# The restricted primitive model in the mean spherical approximation

## 1. Premises

**Model.** Two species $i=+,-$ of hard spheres of equal diameter $d$ carry point charges $z_ie$ at their centres, with $z_i=\sigma_iz$ and $\sigma_\pm=\pm1$. Each species has number density $\rho/2$, so $\rho=N/V$ counts all ions and the fluid is neutral. The solvent is a continuum of constant relative permittivity $\varepsilon_r$, which also fills the spheres. In SI units, with $\beta=1/k_BT$, the pair potentials and the Bjerrum length are

$$\beta u_{ij}(r)=\begin{cases}\infty,&r<d,\\ z_iz_j\,l_B/r,&r>d,\end{cases}\qquad l_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon_rk_BT}.\tag{1}$$

The inverse Debye length $\kappa_D$ is defined by $\kappa_D^2=4\pi l_Bz^2\rho$.

**Correlation functions.** The fluid is homogeneous and isotropic, with pair distribution functions $g_{ij}=1+h_{ij}$. The Ornstein–Zernike equations define the direct correlation functions $c_{ij}$:

$$h_{ij}=c_{ij}+\frac{\rho}{2}\sum_m c_{im}*h_{mj},\tag{2}$$

where $*$ is convolution in three dimensions.

**Closure.** The mean spherical approximation (MSA) supplements (2) with

$$h_{ij}(r)=-1\quad(r<d),\qquad c_{ij}(r)=-\frac{z_iz_jl_B}{r}\quad(r>d).\tag{3}$$

The first condition says that cores do not overlap. The second is the approximation. The unknowns are $c_{ij}$ inside the core and $h_{ij}$ outside it.

**Class of solutions.** We seek solutions with three properties.

- (P1) They are unchanged when the labels $+$ and $-$ are interchanged, as the potentials are.
- (P2) Each $c_{ij}$ is continuously differentiable inside the core, up to its boundary.
- (P3) Each $h_{ij}$ is bounded and absolutely integrable over space.

**Reduced variables.** In Sections 2–8 lengths are in units of $d$ and wave numbers in units of $1/d$. Put

$$n=\rho d^3,\qquad \lambda=\frac{z^2l_B}{d},\qquad x=\kappa_Dd>0,\qquad x^2=4\pi n\lambda.\tag{4}$$

A hat denotes the three-dimensional Fourier transform of a radial function,

$$\hat f(k)=\frac{4\pi}{k}\int_0^\infty r f(r)\sin kr\,dr.\tag{5}$$

A Coulomb tail is transformed with a factor $e^{-\mu r}$ and the limit $\mu\to0^+$. Equation (2) is understood as the relation between these transforms at $k\neq0$. The letter $C$ stands for constants that may differ from line to line.

## 2. Separation of density and charge

By (P1), $h_{++}=h_{--}$ and $h_{+-}=h_{-+}$, and likewise for $c_{ij}$. Hence we can write

$$h_{ij}=h_S+\sigma_i\sigma_j\,h,\qquad c_{ij}=c_S+\sigma_i\sigma_j\,c,$$

with $h_S=(h_{++}+h_{+-})/2$ and $h=(h_{++}-h_{+-})/2$. Since $\sum_m\sigma_m=0$ and $\sum_m\sigma_m^2=2$, the cross terms in (2) cancel:

$$\frac n2\sum_m(c_S+\sigma_i\sigma_mc)*(h_S+\sigma_m\sigma_jh)=n\,c_S*h_S+\sigma_i\sigma_j\,n\,c*h.$$

Adding and subtracting the equations for $\sigma_i\sigma_j=\pm1$ gives two independent problems. The density problem is

$$h_S=c_S+n\,c_S*h_S,\qquad h_S=-1\ \ (r<1),\qquad c_S=0\ \ (r>1).\tag{6}$$

These are the Percus–Yevick equations for uncharged hard spheres at packing fraction $\eta=\pi n/6$. We take their Wertheim–Thiele solution, whose contact value is $1+h_S(1^+)=(1+\eta/2)/(1-\eta)^2$.

The charge problem, solved below, is

$$h=c+n\,c*h,\qquad h=0\ \ (r<1),\qquad c=-\frac{\lambda}{r}\ \ (r>1).\tag{7}$$

## 3. The charge problem in Fourier space

Define $A(k)=1-n\hat c(k)$. The convolution theorem turns the first equation of (7) into

$$A(k)\,[1+n\hat h(k)]=1.\tag{8}$$

The tail of $c$ contributes through $\int_1^\infty e^{-\mu r}\sin kr\,dr\to\cos k/k$. With $4\pi n\lambda=x^2$,

$$A(k)=1+\frac{x^2\cos k}{k^2}-\frac{4\pi n}{k}\int_0^1 r\,c(r)\sin kr\,dr.\tag{9}$$

Three properties follow.

**(a)** The integral in (9) runs over a finite interval. So $k^2A(k)$ is an even entire function of $k$, equal to $x^2$ at $k=0$.

**(b)** By (P2) the integral may be integrated by parts once, which yields a further factor $1/k$. For complex $k$ with $|k|\ge1$,

$$|A(k)-1|\le C\,\frac{e^{|\operatorname{Im}k|}}{|k|^2}.\tag{10}$$

**(c)** By (P3), $\hat h$ is finite on the real axis, so (8) forbids a real zero of $A$. Since $A$ is continuous for $k\neq0$ and tends to 1 at infinity, $A(k)>0$ for real $k\ne0$.

**Reduction to one dimension.** Define the even, continuous function

$$J(r)=2\pi n\int_{|r|}^\infty t\,h(t)\,dt,\qquad-\infty<r<\infty.\tag{11}$$

It is integrable by (P3). Integration by parts, with $J'=-2\pi n\,rh$ for $r>0$, gives

$$\int_{-\infty}^\infty J(r)e^{ikr}dr=\frac{4\pi n}{k}\int_0^\infty r\,h(r)\sin kr\,dr=n\hat h(k).\tag{12}$$

Because $h$ vanishes in the core, $J$ is constant there. Call the constant $-B$:

$$J(r)=-B\quad(|r|\le1),\qquad B\equiv-2\pi n\int_1^\infty r\,h(r)\,dr.\tag{13}$$

**Screening.** By (8) and (a), $1+n\hat h=k^2/x^2+O(k^4)$. As $\hat h$ is continuous, $n\hat h(0)=-1$. Thus the charge surrounding an ion $i$, which is $z_ie\,n\hat h(0)$, cancels the ion's own charge. By (12),

$$\int_0^\infty J(r)\,dr=-\frac12.\tag{14}$$

**Energy.** Let $U$ be the mean Coulomb interaction energy of the ions. In the energy equation, sum over species under the integral. The part $1+h_S$ of $g_{ij}$ drops out because $\sum_{ij}\sigma_i\sigma_j=0$:

$$\frac{\beta U}{N}=\frac{1}{2n}\int_{r>1}\sum_{ij}\frac{n^2}{4}\,g_{ij}\,\frac{\sigma_i\sigma_j\lambda}{r}\,d^3r=2\pi n\lambda\int_1^\infty r\,h\,dr=-\lambda B.\tag{15}$$

The energy is therefore fixed by the single number $B$.

## 4. Wiener–Hopf factorisation

**Step 1: remove the pole.** Put

$$W(k)=\frac{k^2A(k)}{k^2+x^2}.\tag{16}$$

By (a)–(c), $W$ is even, analytic for $|\operatorname{Im}k|<x$ and positive on the real axis, with $W(0)=1$. In this strip $W=1+O(k^{-2})$ at large $|k|$. A narrower closed strip therefore holds finitely many zeros, none of them real. Choose $w$ with $0<w<x$ such that $|\operatorname{Im}k|\le w$ holds none. There $\ln W$, taken real on the real axis, is analytic, even and $O(k^{-2})$.

**Step 2: split the logarithm.** For $\operatorname{Im}k>-w$ define

$$\ln W_+(k)=\frac{1}{2\pi i}\int_{-\infty-iw}^{\infty-iw}\frac{\ln W(k')}{k'-k}\,dk'.\tag{17}$$

As the exponential of an analytic function, $W_+$ is analytic and free of zeros in this half-plane. Fix $\delta$ with $0<\delta<w$. The decay of $\ln W$ gives $W_+=1+O(1/k)$ uniformly in $\operatorname{Im}k\ge-\delta$.

Apply Cauchy's formula to $\ln W$ on the boundary of the strip. The lower edge gives (17). The upper edge gives (17) at $-k$, after the substitution $k'\to-k'$ and use of evenness. So

$$\ln W(k)=\ln W_+(k)+\ln W_+(-k).$$

At $k=0$ this gives $W_+(0)=1$.

**Step 3: restore the pole.** Since $(1+ix/k)(1-ix/k)=(k^2+x^2)/k^2$,

$$A(k)=\Phi(k)\,\Phi(-k),\qquad\Phi(k)=\Big(1+\frac{ix}{k}\Big)W_+(k).\tag{18}$$

The factor $\Phi$ has a simple pole at $k=0$ with residue $ix$. Its reciprocal $k/[(k+ix)W_+(k)]$ is analytic for $\operatorname{Im}k>-w$, and is bounded and equal to $1+O(1/k)$ for $\operatorname{Im}k\ge-\delta$.

**Step 4: find the range of the factor.** Consider $1+ix/k-\Phi(k)$, in which the pole cancels.

- In the closed upper half-plane it is analytic and $O(1/k)$. It is thus bounded there and square integrable on the real axis.
- The relation $\Phi(k)=A(k)/\Phi(-k)$ continues it through the lower half-plane, so it is entire.
- In the lower half-plane $1/\Phi(-k)$ is bounded. By (10) the function is bounded there by $Ce^{|\operatorname{Im}k|}$.

By the Paley–Wiener theorem, an entire function with these properties is the one-dimensional Fourier transform of a square-integrable function $q(r)$ that vanishes outside $0\le r\le1$:

$$\Phi(k)=1+\frac{ix}{k}-\int_0^1q(r)\,e^{ikr}dr.\tag{19}$$

## 5. Determination of the factor

For $\operatorname{Im}k>0$ we have $ix/k=x\int_0^\infty e^{ikr}dr$. Hence (19) reads

$$\Phi(k)=1-\int_0^\infty Q(r)\,e^{ikr}dr,\qquad Q(r)=q(r)-x.$$

The function $n\hat h=1/A-1$ is analytic and $O(k^{-2})$ in $|\operatorname{Im}k|\le w$. Shifting the contour in the inverse of (12) then gives $|J(r)|\le Ce^{-w|r|}$. So the transforms of $J$ and $Q$ both converge absolutely on the line $\operatorname{Im}k=\delta$, and the convolution theorem holds on it.

On that line, (8) and (18) give

$$\Phi(k)\,[1+n\hat h(k)]-1=\frac{1}{\Phi(-k)}-1.\tag{20}$$

Invert both sides for $r>0$. The right side is analytic and $O(1/k)$ on and below the line, where $e^{-ikr}$ decays downwards. Closing the contour below gives zero, by Jordan's lemma. The left side is the transform of $J$, minus $Q$, minus their one-dimensional convolution. Therefore

$$J(r)=Q(r)+\int_0^\infty Q(t)\,J(r-t)\,dt,\qquad r>0.\tag{21}$$

Both $J$ and the integral are continuous in $r$, so $q$ is continuous for $r>0$. It vanishes for $r>1$. Hence $q(1)=0$.

Now take $0<r<1$ and split the integral in (21) into two parts.

- In the part with $q$, the variable $t$ lies between 0 and 1, so $|r-t|\le1$ and $J=-B$ by (13). This part is $-B\bar q$, with $\bar q=\int_0^1q\,dt$.
- The part with $-x$ is $-x\big[\int_0^rJ\,dt+\int_0^\infty J\,dt\big]$, because $J$ is even. By (13) and (14) it equals $x(Br+\tfrac12)$.

Equation (21) becomes $-B=q(r)-x-B\bar q+x(Br+\tfrac12)$, that is,

$$q(r)=\frac x2-B+B\bar q-xB\,r.$$

So $q$ is linear with slope $-xB$. The condition $q(1)=0$ then fixes

$$q(r)=xB\,(1-r),\qquad\bar q=\frac{xB}{2}.\tag{22}$$

The constant terms of the two expressions for $q$ must agree: $xB=x/2-B+xB^2/2$. Rearranged,

$$x\,(1-B)^2=2B.\tag{23}$$

The roots are $[1+x\pm\sqrt{1+2x}\,]/x$. They are distinct, their sum is positive and their product is 1. One therefore lies between 0 and 1, and the other exceeds 1.

## 6. Choice of the root

Put $k=is$ and insert (22) in (19). With $\int_0^1(1-r)e^{-sr}dr=1/s-(1-e^{-s})/s^2$,

$$\Phi(is)=1+\frac{x(1-B)}{s}+\frac{xB\,(1-e^{-s})}{s^2}.\tag{24}$$

For real $s\to\infty$ the coefficient of $1/s$ is $x(1-B)$.

The same coefficient follows from (17) and (18). For $k=is$ with $s>0$, move the contour of (17) to the real axis. There $s/(k'-is)$ has modulus at most 1 and tends to $i$. By dominated convergence,

$$\lim_{s\to\infty}s\,[\Phi(is)-1]=x+\frac{1}{2\pi}\int_{-\infty}^\infty\ln W\,dk.$$

Now $\ln W=\ln A-\ln(1+x^2/k^2)$, and $\int_{-\infty}^\infty\ln(1+x^2/k^2)\,dk=2\pi x$. The term $x$ cancels, leaving the sum rule

$$x\,(1-B)=\frac{1}{2\pi}\int_{-\infty}^\infty\ln A(k)\,dk.\tag{25}$$

For positive $A$ we have $\ln A\ge1-1/A$, and $1-1/A=-n\hat h$ by (8). The inverse of (12) at $r=0$ gives $\int_{-\infty}^\infty n\hat h\,dk=2\pi J(0)=-2\pi B$. Hence

$$x\,(1-B)\ge B.$$

For the larger root the left side is negative and the right side positive, so that root is excluded. What remains is

$$B=\frac{1+x-\sqrt{1+2x}}{x},\qquad0<B<1.\tag{26}$$

## 7. The direct correlation function

Define the screening parameter $\Gamma$ by $\Gamma d=\gamma=B/(1-B)$, which is positive. Equation (23) then gives

$$B=\frac{\gamma}{1+\gamma},\qquad x=2\gamma(1+\gamma),\qquad x(1-B)=2\gamma,\qquad xB=2\gamma^2.\tag{27}$$

The positive solution of the second relation is $2\gamma=\sqrt{1+2x}-1$. Equation (24) becomes

$$\Phi(is)=\frac{D(s)}{s^2},\qquad D(s)=p(s)-2\gamma^2e^{-s},\qquad p(s)=s^2+2\gamma s+2\gamma^2.\tag{28}$$

Since $p(s)p(-s)=s^4+4\gamma^4$, the product in (18) is

$$s^4A=D(s)D(-s)=s^4+8\gamma^4-2\gamma^2\big[p(s)e^{s}+p(-s)e^{-s}\big].\tag{29}$$

At $s=-ik$ the bracket equals $2(2\gamma^2-k^2)\cos k-4\gamma k\sin k$. Thus

$$A(k)=1+\frac{4\gamma^2\cos k}{k^2}+\frac{8\gamma^3\sin k}{k^3}+\frac{8\gamma^4(1-\cos k)}{k^4}.\tag{30}$$

To invert this, evaluate (9) for a linear core function $c=-\lambda(a-br)$. The integrals needed are

$$\int_0^1r\sin kr\,dr=\frac{\sin k}{k^2}-\frac{\cos k}{k},$$

$$\int_0^1r^2\sin kr\,dr=-\frac{\cos k}{k}+\frac{2\sin k}{k^2}-\frac{2(1-\cos k)}{k^3}.$$

They give

$$A(k)=1+x^2\left[\frac{(1-a+b)\cos k}{k^2}+\frac{(a-2b)\sin k}{k^3}+\frac{2b\,(1-\cos k)}{k^4}\right].\tag{31}$$

Compare (31) with (30), using (27).

- The terms in $k^{-4}$ agree if $2bx^2=8\gamma^4$, so $b=B^2$.
- The terms in $k^{-3}$ agree if $(a-2b)x^2=8\gamma^3=2x^2B(1-B)$, so $a=2B$.
- The terms in $k^{-2}$ then agree as well, because $x^2(1-B)^2=4\gamma^2$.

The sine transform in (9) determines the core function uniquely. Hence

$$c(r)=-\lambda\,(2B-B^2r),\qquad r<1.\tag{32}$$

## 8. Existence and contact value

Sections 3–7 show that a solution of (7) obeying (P2) and (P3) must be (32). It remains to show that (32), with its Coulomb tail, yields an $h$ that vanishes in the core and obeys (P3).

**Zeros of $D$.** Let $s=u+iv$ with $u\ge0$. Since $p(s)=(s+\gamma+i\gamma)(s+\gamma-i\gamma)$,

$$|p(s)|^2=\big[(u+\gamma)^2+(v+\gamma)^2\big]\big[(u+\gamma)^2+(v-\gamma)^2\big]\ge4\gamma^4+v^4,$$

where the bound is the value at $u=0$. On the other hand, $|2\gamma^2e^{-s}|^2=4\gamma^4e^{-2u}\le4\gamma^4$. A zero of $D$ in this half-plane thus requires $u=v=0$. That zero is simple, as $D'(0)=2\gamma+2\gamma^2=x$.

For $\operatorname{Re}s\ge-1$ the exponential in $D$ is bounded, so the zeros there lie in a bounded region and are finite in number. Hence $D(s)/s$ has no zero in $\operatorname{Re}s\ge-w'$ for some $w'>0$.

**Construction of $h$.** Define

$$L(s)=-\frac{2\gamma^2s\,e^{-s}}{D(s)}.\tag{33}$$

In $\operatorname{Re}s\ge-w'$ the function $e^sL(s)$ is analytic and equals $-2\gamma^2/s+O(s^{-2})$ at large $|s|$. By Laplace inversion and the shift theorem, $L$ is the transform of a function that vanishes for $r<1$, jumps to $-2\gamma^2$ at $r=1$, and is bounded by $Ce^{-w'r}$. Call this function $2\pi n\,r\,h(r)$. This $h$ meets the core condition and (P3).

Write the sine in (5) as exponentials. With $s=-ik$,

$$n\hat h=\frac{L(-s)-L(s)}{s}=2\gamma^2\,\frac{e^{s}D(s)+e^{-s}D(-s)}{D(s)D(-s)}.$$

By (28) and (29),

$$2\gamma^2\big[e^{s}D(s)+e^{-s}D(-s)\big]=2\gamma^2\big[p(s)e^s+p(-s)e^{-s}\big]-8\gamma^4=s^4-D(s)D(-s).$$

So $n\hat h=1/A-1$, which is (8). The charge problem therefore has one solution in the stated class for each $x>0$.

**Contact value.** The jump at $r=1$ gives $2\pi n\,h(1^+)=-2\gamma^2$. By (4) and (27),

$$h(1^+)=-\frac{4\lambda\gamma^2}{x^2}=-\lambda\,(1-B)^2.\tag{34}$$

## 9. Results

Restore the units of length. For the model (1), the closure (3) and solutions obeying (P1)–(P3), the Waisman–Lebowitz solution is

$$\boxed{\begin{aligned}c_{ij}(r)&=c_S(r)-\frac{z_iz_jl_B}{d}\Big(2B-B^2\frac rd\Big),\qquad r<d,\\ B&=\frac{1+x-\sqrt{1+2x}}{x},\qquad x=\kappa_Dd,\end{aligned}}\tag{35}$$

where $c_S$ is the Percus–Yevick hard-sphere function at the total density $\rho$. From (15) and (27) the energy per ion is

$$\boxed{\frac{\beta U}{N}=-\frac{z^2l_B}{d}\,B=-\frac{z^2l_B\,\Gamma}{1+\Gamma d},\qquad2\Gamma d=\sqrt{1+2x}-1.}\tag{36}$$

From Section 2 and (34) the contact values are

$$g_{ij}(d^+)=\frac{1+\eta/2}{(1-\eta)^2}-\frac{z_iz_jl_B}{d}\,(1-B)^2.\tag{37}$$

**Limits.** By (23), $B=(x/2)(1-B)^2$. The energy is thus the Debye–Hückel limiting value $-z^2l_B\kappa_D/2$ multiplied by $(1-B)^2$, a factor below 1. For $x\to0$, $B=x/2-x^2/2+O(x^3)$ and $2\Gamma/\kappa_D\to1$, so the limiting law is recovered. Since $B<1$, the MSA value of $\beta U/N$ lies above $-z^2l_B/d$ at each concentration.

How far does the limiting law hold? The figure shows $-\beta U/(N\lambda)$, which depends on $x$ alone, on logarithmic axes: the MSA result $B$ follows the limiting value $x/2$ for $x\ll1$, then falls below it and approaches 1, while the limiting law grows without bound. At the vertical line, which marks the ZnSO₄ model of Section 10 with $x$ = 1.84, the MSA energy is only 0.399 times the limiting value.

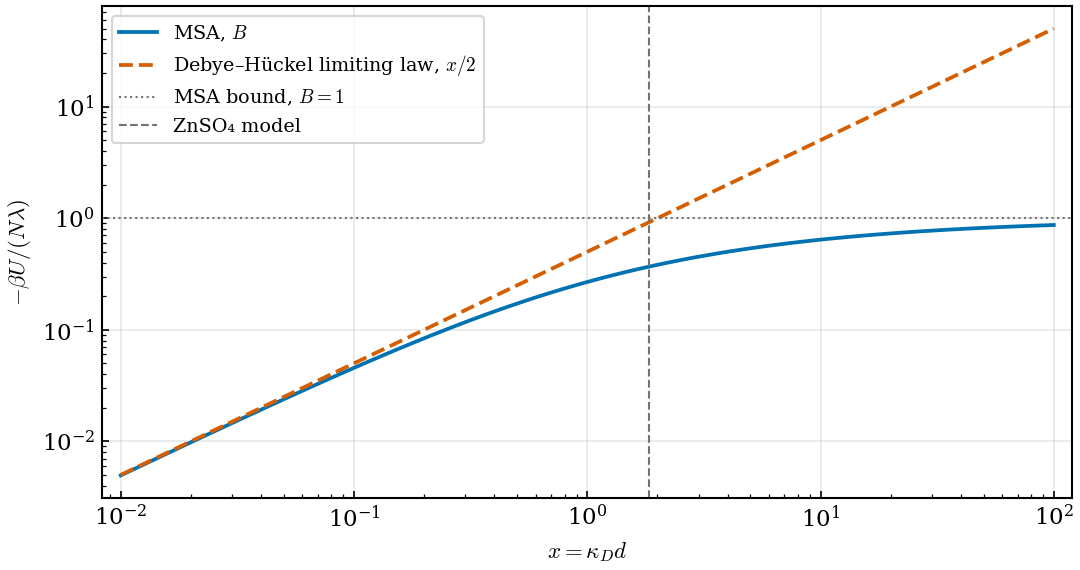

**Free energy by the energy route.** Let $\Delta$ denote the difference from uncharged spheres at the same $n$ and $T$. The Coulomb energy is linear in $\lambda$, so the coupling-parameter formula for the Helmholtz energy reads $\partial(\beta F/N)/\partial\lambda=\beta U/(N\lambda)=-B$.

By (4) and (27), $\lambda=\gamma^2(1+\gamma)^2/(\pi n)$. At fixed $n$ this gives $B\,d\lambda=2\gamma^2(1+2\gamma)\,d\gamma/(\pi n)$. Integrating from zero charge,

$$\frac{\beta\Delta F}{N}=-\frac{\gamma^4+\tfrac23\gamma^3}{\pi n}=\frac{\beta U}{N}+\frac{\Gamma^3}{3\pi\rho},\tag{38}$$

where $\lambda B=\gamma^3(1+\gamma)/(\pi n)$ was used in the last step.

Since $B$ is a function of the product $n\lambda$, $\beta\Delta F/N$ is $\lambda$ times a function of $n\lambda$. On such a function $n\,\partial_n$ acts as $\lambda\,\partial_\lambda-1$. Let $P$ be the pressure of the ions, $\phi=\beta P/\rho$ the osmotic coefficient, and $k_BT\ln y_\pm$ the mean excess chemical potential per ion. Then $\Delta\phi=n\,\partial_n(\beta\Delta F/N)$ and $\Delta\ln y_\pm=\beta\Delta F/N+\Delta\phi$, so

$$\Delta\phi=-\frac{\Gamma^3}{3\pi\rho},\qquad\Delta\ln y_\pm=\frac{\beta U}{N}.\tag{39}$$

## 10. Illustration: a 2:2 model of aqueous ZnSO₄

Represent the salt at concentration $c_0$ = 0.5 mol/L and $T$ = 298 K by free ions with $z=2$, so that $\rho=2N_Ac_0$. Take an assumed permittivity $\varepsilon_r$ = 80 and an assumed common diameter $d$ = 0.4 nm. The numbers below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Ion density $\rho$ | $2N_Ac_0$ | 0.602 nm⁻³ |
| Packing fraction $\eta$ | $\pi\rho d^3/6$ | 0.0202 |
| Bjerrum length $l_B$ | (1) | 0.701 nm |
| Coupling $\lambda$ | (4) | 7.01 |
| Debye length $1/\kappa_D$ | $(4\pi l_Bz^2\rho)^{-1/2}$ | 0.217 nm |
| $x$ | (4) | 1.84 |
| $B$ | (26) | 0.368 |
| $\Gamma d$ | (36) | 0.582 |
| $\Gamma$ | (36) | 1.46 nm⁻¹ |
| $\beta U/N$ | (36) | −2.58 |
| $\beta\Delta F/N$ | (38) | −2.04 |
| $\Delta\phi$ | (39) | −0.543 |

**Direct correlation.** Inside the core the charge part of $c_{+-}$ falls linearly from 5.16 at $r=0$ to 4.21 at $r=d^-$. It then jumps by 2.80 to the Coulomb value 7.01 at $r=d^+$. The charge part of $c_{++}$ has the opposite sign.

**Core condition.** Numerical Fourier inversion of $1/A-1$, with $A$ from (31) at $a=2B$ and $b=B^2$, gives $J$ = −0.368 at $r=0$ and $J$ = −0.368 at $r=d/2$. Both agree with $-B$, as (13) requires.

**Energy.** The Coulomb energy is −6.39 kJ per mole of ions. The limiting law would give $\beta U/N$ = −6.46. The MSA value is this number multiplied by $(1-B)^2$ = 0.399.

**Contact values.** The hard-sphere term in (37) is 1.05, and the charge term has magnitude 2.80. Hence $g_{+-}(d^+)$ = 3.85 and $g_{++}(d^+)$ = −1.75. The second value is negative: at this state the solution of the closure (3) violates the condition $g_{ij}\ge0$ that a pair distribution function obeys by definition.